# Fluorine-supply ceiling on oxide etched per cycle

**Problem.** In each cycle of a directional atomic layer etch, a fluorocarbon film is deposited on planar SiO₂ and bombarded with ions. Bound the depth etched per cycle, derive its limiting regimes and locate the crossovers. Evaluate the results for a film that loses 30 percent of its fluorine as CF₂ before reaction.

## 1. The fluorine balance

The premises are:

- The film has mean thickness $d$ and holds $n_F$ fluorine atoms per volume. It is the sole fluorine source, and no fluorine is left from an earlier cycle.
- The oxide has $n_{ox}$ formula units per volume, and every silicon atom removed leaves as SiF₄.
- A fraction $f$ of the fluorine atoms, with $0\le f<1$, leaves as CF₂ before reaction and does not return.

Count atoms per unit area. The film supplies $n_Fd$ fluorine atoms. Etching a depth $h$ removes $n_{ox}h$ silicon atoms, each with four fluorine atoms. If $N\ge0$ is the fluorine that goes into neither the CF₂ loss nor SiF₄,

$$n_Fd=f\,n_Fd+4n_{ox}h+N. \tag{1}$$

Since $N$ cannot be negative,

$$\boxed{h\le h_c=(1-f)\,h_0,\qquad h_0=\frac{d\,n_F}{4n_{ox}}} \tag{2}$$

Equality holds when $N=0$. No rate law entered, so the ceiling holds at any ion energy and dose for which the premises hold.

## 2. Dimensional analysis

With length as the single dimension, $h_c$, $d$, $n_F$ and $n_{ox}$ form three groups: $h_c/d$, $n_F/n_{ox}$ and $n_{ox}d^3$. A planar count never compares a lateral length with a depth, so area $A$ and depth $L$ may be given independent units. The densities then have dimension $1/(AL)$, and $n_{ox}d^3$ has dimension $L^2/A$ and drops out. Hence

$$h_c=d\,G(n_F/n_{ox},f).$$

Dimensions fix the proportionality to $d$, and the balance supplies $G=(1-f)n_F/(4n_{ox})$. The ceiling is thus a pure power law in $d$, $n_F$, $n_{ox}$ and $1-f$. It exceeds the film thickness when $n_F/n_{ox}>4/(1-f)$.

## 3. A model of the approach to the ceiling

Corrections to the power law require a rate law. Assume that the CF₂ loss is complete before etching starts, and that SiF₄ formation is the sole later sink of fluorine. Assume that the film does not attenuate the ions and that each ion removes $YN/(N+N_s)$ formula units. Here $Y$ is the saturated yield and $N_s$ is the areal fluorine density at half that yield. With $\Phi$ the ion fluence (ions per area),

$$n_{ox}\frac{dh}{d\Phi}=\frac{YN}{N+N_s},\qquad N=(1-f)n_Fd-4n_{ox}h. \tag{3}$$

Two further lengths appear, $\ell=N_s/(4n_{ox})$ and the ion-limited depth $h_i=Y\Phi/n_{ox}$. Define

$$x=\frac h\ell,\qquad a=\frac{h_c}{\ell},\qquad \tau=\frac{h_i}{\ell},\qquad u=\frac N{N_s}=a-x.$$

Equation (3) becomes

$$\frac{dx}{d\tau}=\frac{u}{1+u}. \tag{4}$$

Separating variables with $x=0$ at $\tau=0$ gives

$$\tau=x-\ln(1-x/a). \tag{5}$$

Exponentiation gives $ue^u=z$, so, with $W$ the principal branch of the Lambert function,

$$x=a-W(z),\qquad z=a\,e^{a-\tau}. \tag{6}$$

Because $W(z)>0$, we have $x<a$. Both terms of (5) are positive, so $x<\tau$ as well. Therefore $h<\min(h_c,h_i)$.

The parameters $d$, $n_F$ and $f$ act through $a$, while $Y$ and $\Phi$ act through $\tau$. Neither group contains $n_{ox}$, so $h\propto1/n_{ox}$ with no crossover.

## 4. Limits and leading corrections

**Small fluence or yield** ($\tau\to0$ at fixed $a$). Differentiating (4) gives $d^2x/d\tau^2=-u/(1+u)^3$. With $u=a$ at the start,

$$x=\frac{a\tau}{1+a}\left[1-\frac{\tau}{2(1+a)^2}+O(\tau^2)\right]. \tag{7}$$

The depth starts linearly in fluence, and fluorine depletion supplies the negative correction.

**Large fluence or yield** ($\tau\to\infty$ at fixed $a$). Now $z\to0$. Inverting $z=u+u^2+\dots$ gives $W=z-z^2+O(z^3)$, so

$$x=a\left(1-e^{a-\tau}\right)+O(z^2). \tag{8}$$

The ceiling is approached exponentially from below.

**Thin or fluorine-poor film** ($a\to0$ at fixed $\tau$). Insert $z=ae^{-\tau}(1+a+\dots)$ into the same series:

$$x=a\left(1-e^{-\tau}\right)\left[1-ae^{-\tau}+O(a^2)\right]. \tag{9}$$

The depth is proportional to $d$ and reaches the fraction $1-e^{-\tau}$ of the ceiling.

**Thick or fluorine-rich film** ($a\to\infty$ at fixed $\tau$). Expanding the logarithm in (5) gives $\tau=x+x/a+O(a^{-2})$, whence

$$x=\tau\left[1-\frac1a+O(a^{-2})\right]. \tag{10}$$

The depth levels off at $h_i$, although the ceiling keeps growing with $d$.

**Small and large loss.** Differentiating (5) at fixed $\tau$ gives

$$\frac{\partial\ln h}{\partial\ln a}=\frac1{1+u}. \tag{11}$$

Write $a=(1-f)a_0$ with $a_0=n_Fd/N_s$, and let $u_0$ be the value of $u$ at $f=0$. For small loss,

$$h(f)=h(0)\left[1-\frac{f}{1+u_0}+O(f^2)\right].$$

The slope (11) lies between 0 and 1, so any loss $f>0$ lowers the depth by a fraction smaller than $f$. For $f\to1$ we have $a\to0$, and (9) makes $h$ vanish in proportion to $1-f$.

**Small $N_s$** ($\ell\to0$ at fixed $h_c$ and $h_i$). Equation (5) reads $h=h_i+\ell\ln(1-h/h_c)$. There are three cases:

- For $h_i<h_c$, one iteration gives $h=h_i+\ell\ln(1-h_i/h_c)+O(\ell^2)$.
- For $h_i>h_c$, $z\to0$ and (8) gives $h\simeq h_c[1-e^{-(h_i-h_c)/\ell}]$.
- For $h_i=h_c$, $z=a$ and (6) gives $h=h_c[1-e^{-W(a)}]$.

In each case $h\to\min(h_c,h_i)$, so $\ell$ sets the rounding of the corner between the two bounds.

**Large $N_s$.** Both $a$ and $\tau$ are small, and (7) gives

$$h\simeq\frac{h_ch_i}{\ell}\left(1-a-\frac\tau2\right).$$

## 5. Crossovers

Define a crossover as the point where the leading terms of two opposite limits are equal.

**Fluence.** Equations (7) and (8) give $a\tau/(1+a)=a$, so $\tau_\times=1+a$ and

$$\Phi_\times=\frac{(1-f)n_Fd+N_s}{4Y}.$$

By (5), reaching a fraction $\eta$ of the ceiling takes

$$\Phi_\eta=\frac{\eta(1-f)n_Fd-N_s\ln(1-\eta)}{4Y}.$$

**Thickness.** Equations (9) and (10) give $a_\times=\tau/(1-e^{-\tau})$, so

$$d_\times=\frac{4Y\Phi}{(1-f)\,n_F\,(1-e^{-\tau})}.$$

Thinner films lie on the fluorine-limited side and thicker films on the ion-limited side.

**Loss.** The same condition gives $f_\times=1-a_\times/a_0$, which is positive if $a_0>a_\times$.

**Half-yield density.** Setting $h_ch_i/\ell=\min(h_c,h_i)$ gives $\ell=\max(h_c,h_i)$, or $N_{s,\times}=\max[(1-f)n_Fd,\,4Y\Phi]$.

## 6. Numbers

The loss fraction $f$ = 0.3 is given. The following parameters are assumed, so the results belong to this model system.

| Parameter | Assumed value |
|---|---|
| $d$ | 0.5 nm |
| $n_F$ | 4.0 × 10²² cm⁻³ |
| $n_{ox}$ | 2.2 × 10²² cm⁻³ |
| $N_s$ | 5.0 × 10¹⁴ cm⁻² |
| $Y$ | 0.1 |
| $\Phi$ | 8.0 × 10¹⁵ cm⁻² |

**Ceiling.** The film holds 2.00 × 10¹⁵ fluorine atoms per cm², of which 1.40 × 10¹⁵ survive the CF₂ loss. The loss lowers the ceiling from $h_0$ = 0.227 nm to

**$h_c$ = 0.159 nm per cycle.**

This is less than the film thickness, because $n_F/n_{ox}$ = 1.82 is below $4/(1-f)$ = 5.71.

**Depth reached.** The scales are $\ell$ = 0.0568 nm and $h_i$ = 0.364 nm, so $a$ = 2.80 and $\tau$ = 6.40. Equation (6) gives $h$ = 0.155 nm, which is 97.5 percent of the ceiling. Without loss it gives 0.212 nm, so the loss costs 26.7 percent of the depth.

**Thickness dependence** at the same fluence:

| $d$ (nm) | $a$ | $h_c$ (nm) | $h$ from (6) (nm) | Expansion (nm) |
|---|---|---|---|---|
| 0.1 | 0.560 | 0.03182 | 0.03173 | 0.03174, from (9) |
| 0.5 | 2.80 | 0.1591 | 0.1550 | 0.1547, from (8) |
| 3 | 16.8 | 0.9545 | 0.3387 | 0.3420, from (10) |

Each expansion agrees with (6) to within 2 percent at its listed thickness.

The depth follows the ceiling $h_c\propto d$ for thin films, bends over near $d_\times$ = 1.14 nm and levels off below $h_i$ = 0.364 nm. The figure shows (6) against $d$ for $f$ = 0.3 and for $f=0$, with $\Phi$ = 8.0 × 10¹⁵ cm⁻² and the other assumed parameters held fixed. The loss costs nearly the full fraction $f$ of the depth in thin films, but little in thick films, where the ions limit the etch.

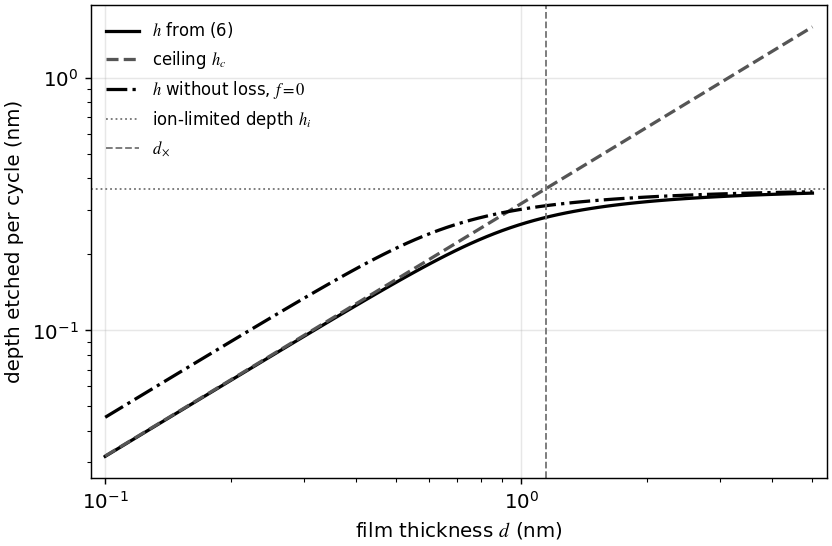

**Crossovers.** The fluence crossover is $\Phi_\times$ = 4.75 × 10¹⁵ cm⁻², and $\eta$ = 0.99 requires $\Phi_\eta$ = 9.22 × 10¹⁵ cm⁻². The thickness crossover is $d_\times$ = 1.14 nm, and $N_{s,\times}$ = 3.20 × 10¹⁵ cm⁻². The model cycle has $\Phi>\Phi_\times$, $d<d_\times$ and $N_s<N_{s,\times}$. Since $a_0$ = 4 is below $a_\times$ = 6.41, it lies on the fluorine-limited side for every loss fraction. Further ion bombardment can add at most $h_c-h$ = 0.0040 nm to the cycle.